\section*{Body-effect threshold shift of the upper transistor in a NAND stack}

I want the threshold voltage of an n-channel MOSFET whose source sits above its body. In a two-input NAND gate, two n-channel transistors lie in series between the output and ground. The upper one has its drain at the output and its source at the internal node $X$; the lower one connects $X$ to ground. Both share a grounded p-type body. The upper transistor therefore has a source-to-body voltage $V_{SB}=V_X$.

\subsection*{Premises and conventions}

I write $q>0$ for the elementary charge and $\phi_t=kT/q$ for the thermal voltage. Depth $x$ starts at the oxide interface and increases into the body. The potential $\psi(x)$ is measured from the neutral body, and $\psi_s=\psi(0)$. I use these premises:

\begin{enumerate}
\item The body has a uniform density $N_A$ of fully ionised acceptors and permittivity $\varepsilon_s$. At the source end of the channel, $\psi$ depends on depth alone.
\item For $0<x<W$ the charge density is $-qN_A$; for $x>W$ it is zero. The electron charge is left out of the charge balance up to and at threshold.
\item The gate is an equipotential. The oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, so its capacitance per area is $C_{ox}=\varepsilon_{ox}/t_{ox}$. Charges in the oxide and at its interface do not change with bias.
\item Electrons and holes obey Boltzmann statistics with intrinsic density $n_i<N_A$, and the neutral body has hole density $N_A$.
\item At the source end, the electron quasi-Fermi level is constant in depth and equals the Fermi level of the source. The source is at or above the body potential, $V_{SB}\ge 0$.
\item Threshold is the gate-to-source voltage at which the electron density at the interface, at the source end, equals $N_A$.
\end{enumerate}

\subsection*{Surface potential at threshold}

Let $E_i(x)$ be the intrinsic level and $E_{Fp}$ the Fermi level of the neutral body. The hole density there fixes the Fermi potential $\phi_F$:
\begin{equation}
N_A=n_i e^{\phi_F/\phi_t},\qquad
\phi_F=\phi_t\ln\frac{N_A}{n_i}>0,\qquad
E_{Fp}-E_i(\infty)=-q\phi_F .
\end{equation}
A positive potential lowers electron energies, so $E_i(x)=E_i(\infty)-q\psi(x)$. For the same reason, the source Fermi level lies $qV_{SB}$ below that of the body, and premise 5 gives $E_{Fn}=E_{Fp}-qV_{SB}$. The electron density follows:
\begin{equation}
n(x)=n_i\exp\!\left[\frac{E_{Fn}-E_i(x)}{kT}\right]
=n_i\exp\!\left[\frac{\psi(x)-V_{SB}-\phi_F}{\phi_t}\right].
\end{equation}
I now set $n(0)=N_A=n_i e^{\phi_F/\phi_t}$. Equating the exponents gives $\psi_s-V_{SB}-\phi_F=\phi_F$, hence
\begin{equation}
\psi_s=2\phi_F+V_{SB}\qquad\text{at threshold.}
\end{equation}
The source bias draws the electron quasi-Fermi level down, and the surface must bend by the same additional voltage to reach the same electron density.

\subsection*{Depletion charge}

In the depleted layer Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s},\qquad 0<x<W .
\end{equation}
The neutral body has no field, and there is no sheet charge at $x=W$, so $\psi(W)=0$ and $\psi'(W)=0$. One integration from $x$ to $W$ gives the field, counted positive into the body:
\begin{equation}
\mathcal E(x)=-\frac{d\psi}{dx}=\frac{qN_A}{\varepsilon_s}(W-x).
\end{equation}
A second integration gives the potential:
\begin{equation}
\psi(x)=\int_x^W\mathcal E(x')\,dx'
=\frac{qN_A}{2\varepsilon_s}(W-x)^2 .
\end{equation}
At the interface this becomes
\begin{equation}
\psi_s=\frac{qN_AW^2}{2\varepsilon_s},\qquad
W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}} .
\end{equation}
The depletion charge per area is therefore
\begin{equation}
Q_B=-qN_AW=-\sqrt{2q\varepsilon_sN_A\psi_s}.
\end{equation}

\subsection*{Gate voltage}

I define the flat-band voltage $V_{FB}$ as the gate-to-body voltage at which $\psi$ vanishes throughout the silicon. It contains the work-function difference and the effect of the fixed oxide and interface charges.

Starting from flat band, I raise the gate voltage until the surface potential is $\psi_s$. The displacement in the silicon at the interface rises from zero to $\varepsilon_s\mathcal E(0)=qN_AW=-Q_B$. Since the fixed charges have not changed, Gauss's law requires the same increase of displacement everywhere in the oxide. The oxide field rises by $-Q_B/\varepsilon_{ox}$, and the voltage across the oxide rises by
\begin{equation}
\Delta V_{ox}=-\frac{Q_B}{\varepsilon_{ox}}\,t_{ox}=-\frac{Q_B}{C_{ox}} .
\end{equation}
The increase of gate-to-body voltage is the sum of the increases across oxide and silicon:
\begin{equation}
V_{GB}=V_{FB}+\psi_s-\frac{Q_B}{C_{ox}}
=V_{FB}+\psi_s+\gamma\sqrt{\psi_s},\qquad
\gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}} .
\end{equation}
The coefficient $\gamma$ has the unit $\mathrm{V}^{1/2}$.

\subsection*{Threshold referred to the source}

I insert $\psi_s=2\phi_F+V_{SB}$ and pass to the source as reference by $V_{GS}=V_{GB}-V_{SB}$:
\begin{equation}
\begin{aligned}
V_T(V_{SB})
&=V_{FB}+(2\phi_F+V_{SB})+\gamma\sqrt{2\phi_F+V_{SB}}-V_{SB}\\
&=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V_{SB}} .
\end{aligned}
\end{equation}
The linear term in $V_{SB}$ cancels; what remains is the extra depletion charge that the gate has to balance. With the source tied to the body,
\begin{equation}
V_{T0}=V_T(0)=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F} .
\end{equation}
Subtracting the two expressions removes $V_{FB}$ and gives the body-effect law:
\begin{equation}
\boxed{\,V_T(V_{SB})=V_{T0}+\gamma\left[\sqrt{2\phi_F+V_{SB}}-\sqrt{2\phi_F}\right]\,}
\end{equation}
It holds under premises 1 to 6.

The slope gives a second reading of the result. Using the expression for $W$ at threshold,
\begin{equation}
\frac{dV_T}{dV_{SB}}=\frac{\gamma}{2\sqrt{2\phi_F+V_{SB}}}
=\frac{\varepsilon_s/W}{C_{ox}}>0 .
\end{equation}
This is the ratio of depletion-layer to oxide capacitance per area. As $V_{SB}$ grows, $W$ grows, so the threshold rises with a decreasing slope.

\subsection*{Resting voltage of the internal node}

I now hold the upper gate at the supply voltage $V_{DD}$ and the lower gate at ground. The pull-up network keeps the output at $V_{DD}$. For the circuit I add the premises that a transistor conducts when its gate-to-source voltage exceeds its threshold and otherwise carries no current, that its current varies continuously with voltage, and that node $X$ has a fixed positive capacitance and no other leakage path. I also take $0<V_{T0}<V_{DD}$, and $X$ starts at ground.

The lower transistor is off. The upper one charges $X$ as long as $V_{DD}-V_X>V_T(V_X)$. The left side falls with $V_X$ and the right side rises, so there is one crossing, and $V_X$ tends to it from below:
\begin{equation}
V_{DD}-V_X=V_{T0}+\gamma\left[\sqrt{2\phi_F+V_X}-\sqrt{2\phi_F}\right].
\end{equation}
I set $u=\sqrt{2\phi_F+V_X}$, so that $V_X=u^2-2\phi_F$. Collecting terms and using the expression for $V_{T0}$ gives
\begin{equation}
u^2+\gamma u-(V_{DD}-V_{FB})=0 .
\end{equation}
Here $V_{DD}-V_{FB}=V_{DD}-V_{T0}+2\phi_F+\gamma\sqrt{2\phi_F}>0$, so the two roots have opposite signs. Since $u>0$, I keep the positive root:
\begin{equation}
u=-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+V_{DD}-V_{FB}},\qquad
V_X=u^2-2\phi_F .
\end{equation}

\subsection*{Numerical illustration}

I take a model silicon stack at 300 K with $V_{DD}$ = 3.3 V, an acceptor density of 100000 $\mu\mathrm{m}^{-3}$ and an oxide thickness of 10 nm. For silicon I use the static relative permittivity 11.7 (compiled value at 300 K, Ioffe Institute). I assume an intrinsic density of 0.01 $\mu\mathrm{m}^{-3}$, an oxide relative permittivity of 4 and a zero-bias threshold $V_{T0}$ = 0.7 V. The results below belong to this model.

The Fermi potential is $\phi_F$ = 0.417 V, so $2\phi_F$ = 0.833 V. The body coefficient is $\gamma$ = 0.514 $\mathrm{V}^{1/2}$. The assumed $V_{T0}$ then corresponds to $V_{FB}$ = -0.603 V.

The positive root is $u$ = 1.735 $\mathrm{V}^{1/2}$, and the internal node tends to
\begin{equation}
V_X=2.177\ \mathrm{V}.
\end{equation}
At this source voltage the body-effect law gives a threshold shift of 0.423 V and a threshold of
\begin{equation}
V_T(V_X)=1.123\ \mathrm{V}.
\end{equation}
With $\gamma$ set to zero in the shift, the node would tend to $V_{DD}-V_{T0}$ = 2.600 V. The body effect lowers its resting voltage by exactly the threshold shift.

The gate-to-source voltage available to the upper transistor, $V_{DD}-V_X$, is compared with its threshold $V_T(V_X)$ as the node charges, for $V_{DD}$ = 3.3 V, $V_{T0}$ = 0.7 V, an acceptor density of 100000 $\mu\mathrm{m}^{-3}$ and an oxide thickness of 10 nm. The falling line meets the rising threshold at $V_X$ = 2.177 V, whereas it would reach the constant level $V_{T0}$ only at 2.600 V.

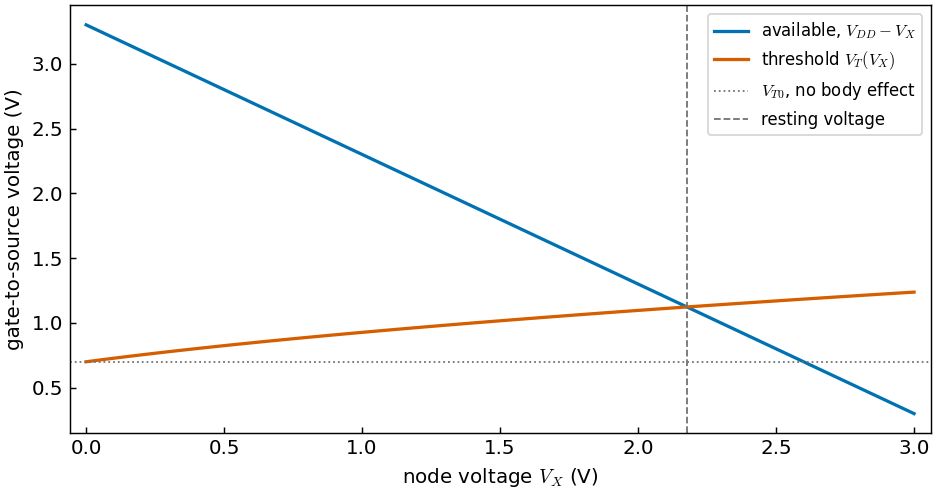

